## Appendix: Two-bias overlay extraction in a two-amplitude model

### Model and conventions

Two gratings of equal period $P$ lie one above the other, with lines along $y$. The upper grating is displaced by $s$ along $+x$ relative to the lower one. Light arrives at normal incidence from vacuum with a wavelength below $P$, so both first diffraction orders propagate. Let $k=2\pi/P$. All phases are in radians.

Each grating is represented by one spatial harmonic and diffracts the light once. Up to a common factor, the reflected field in a plane above the stack is

$$u(x)=u_0+2a\cos[k(x-s)]+2b\,e^{i\beta}\cos(kx),$$

where $a,b>0$ are the amplitudes contributed by the upper and lower gratings and $\beta$ is their relative phase at $s=0$. The amplitude of order $m=\pm1$ is the Fourier coefficient

$$c_m=\frac1P\int_0^P u(x)\,e^{-imkx}\,dx=a\,e^{-imks}+b\,e^{i\beta}.$$

The two orders leave at equal and opposite angles, so one common scale converts $|c_m|^2$ into the detected intensities. In that scale

$$I_m=a^2+b^2+2ab\cos(\beta+mks).$$

The asymmetry is therefore a pure sinusoid:

$$A(s)=I_{+1}-I_{-1}=K\sin(ks),\qquad K=-4ab\sin\beta.$$

If either amplitude is zero, $K$ vanishes. Two interfering amplitudes per order are thus the fewest that carry the overlay signal.

### Exact extraction

Two targets share the same $a$, $b$ and $\beta$ and the same unknown overlay $e$. Their programmed displacements are $+d$ and $-d$, so their total displacements are $e+d$ and $e-d$. Write $A_\pm=A(e\pm d)$, and assume $K\neq0$, $0<d<P/4$ and $|e|<P/4$. The addition theorem gives

$$A_++A_-=2\sin(ke)\cos(kd)\,K,$$

$$A_+-A_-=2\cos(ke)\sin(kd)\,K.$$

The second expression is nonzero under the stated conditions. Division removes $K$:

$$\boxed{\tan(ke)=\tan(kd)\,\frac{A_++A_-}{A_+-A_-}}$$

The principal arctangent, divided by $k$, is $e$. The signal strength then follows from

$$K=\frac{A_+-A_-}{2\cos(ke)\sin(kd)}.$$

The window $|e|<P/4$ is needed because replacing $(e,K)$ by $(e+P/2,-K)$ leaves both asymmetries unchanged.

### Linear formula and its error

Replacing each tangent by its argument gives the linear estimate

$$e_{\rm lin}=d\,\frac{A_++A_-}{A_+-A_-}=d\,\frac{\tan(ke)}{\tan(kd)}.$$

Its error, defined as estimate minus true overlay, is

$$\varepsilon(e)=e_{\rm lin}-e=d\,\frac{\tan(ke)}{\tan(kd)}-e.$$

With $\tan z=z+z^3/3+2z^5/15+\dots$, expansion for small $ke$ and $kd$ yields

$$\varepsilon=\frac{k^2e(e^2-d^2)}{3}+\frac{k^4e(e^2-d^2)(6e^2+d^2)}{45}+\dots$$

Both terms vanish at $e=0$ and $e=\pm d$. The closed form shows that these are zeros of the full error as well. They are its only zeros in the window, because

$$\frac{d}{dz}\frac{\tan z}{z}=\frac{z-\sin z\cos z}{z^2\cos^2z}>0\qquad(0<z<\pi/2),$$

where the inequality follows from $\sin z\cos z=\tfrac12\sin 2z<z$. For $e\ne0$, the ratio $e_{\rm lin}/e$ is the value of $\tan z/z$ at $z=k|e|$ divided by its value at $z=kd$. Hence the linear formula underestimates $|e|$ for $0<|e|<d$ and overestimates it for $d<|e|<P/4$.

Between $0$ and $d$ the error is most negative where $\varepsilon'(e)=0$, that is, at $e_*$ with

$$\cos^2(ke_*)=\frac{kd}{\tan(kd)}.$$

This point is unique because $\varepsilon'$ increases with $e$ on that interval.

### Numbers

Take $P=$ 400 nm, $d=$ 20 nm and, after a poor coarse alignment, $e=$ 30 nm. The model amplitudes are assumed to be $a=$ 1 and $b=$ 0.6, with an assumed phase $\beta=$ 1.2. They give $K=$ -2.2369. The two targets then have these readings:

| Target | $s$ (nm) | $I_{+1}$ | $I_{-1}$ | $A$ |
|---|---:|---:|---:|---:|
| $+d$ | 50 | 0.8766 | 2.4583 | -1.5817 |
| $-d$ | 10 | 1.6145 | 1.9644 | -0.3499 |

The ratio of sum to difference is 1.568. Multiplication by $\tan(kd)=$ 0.3249 gives $\tan(ke)=$ 0.5095, and the arctangent returns $e=$ 30.00 nm. The strength formula returns $K=$ -2.2369, in agreement with $-4ab\sin\beta$.

The linear formula gives 31.36 nm from the same readings, an error of 1.36 nm. The cubic term of the expansion accounts for 1.23 nm. Adding the fifth-order term brings the prediction to 1.35 nm.

With $P$ and $d$ unchanged, the general error formula gives the following values at other overlays:

| $e$ (nm) | $e_{\rm lin}$ (nm) | Full error (nm) | Cubic term (nm) |
|---:|---:|---:|---:|
| 10 | 9.749 | -0.251 | -0.247 |
| 30 | 31.363 | 1.363 | 1.234 |
| 40 | 44.721 | 4.721 | 3.948 |

The sign changes at $e=d$, as the monotonicity argument requires. The most negative error for $0<e<d$ occurs at $e_*=$ 11.7 nm and equals −0.258 nm.

Replacing each tangent by its argument produces the error $\varepsilon(e)$, plotted here with its cubic term for fixed $P=$ 400 nm and $d=$ 20 nm. Both curves are slightly negative between $e=0$ and $e=d$, cross zero at $e=d$ and rise steeply beyond it, where the cubic term falls increasingly short of the full error.

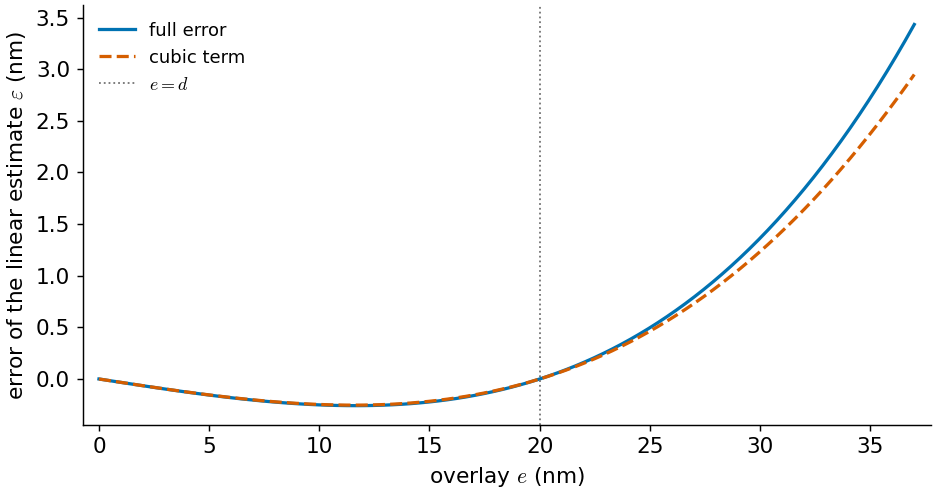

### Comparison with the general statement

The extraction uses two properties of the signal: $A$ is proportional to $\sin(ks)$, and both targets have the same nonzero $K$. The two-amplitude model supplies both, with $K=-4ab\sin\beta$. Any other signal with these properties gives the same tangent relation, whatever the origin of $K$.

The linearisation error is independent of $K$, and hence of $a$, $b$ and $\beta$. It depends on $e$, $d$ and $P$ alone. A linear result obtained under the same conditions can therefore be corrected without returning to the intensities:

$$e=\frac1k\arctan\!\left[\frac{e_{\rm lin}}{d}\tan(kd)\right].$$

For the linear value found above, this expression restores $e=$ 30.00 nm.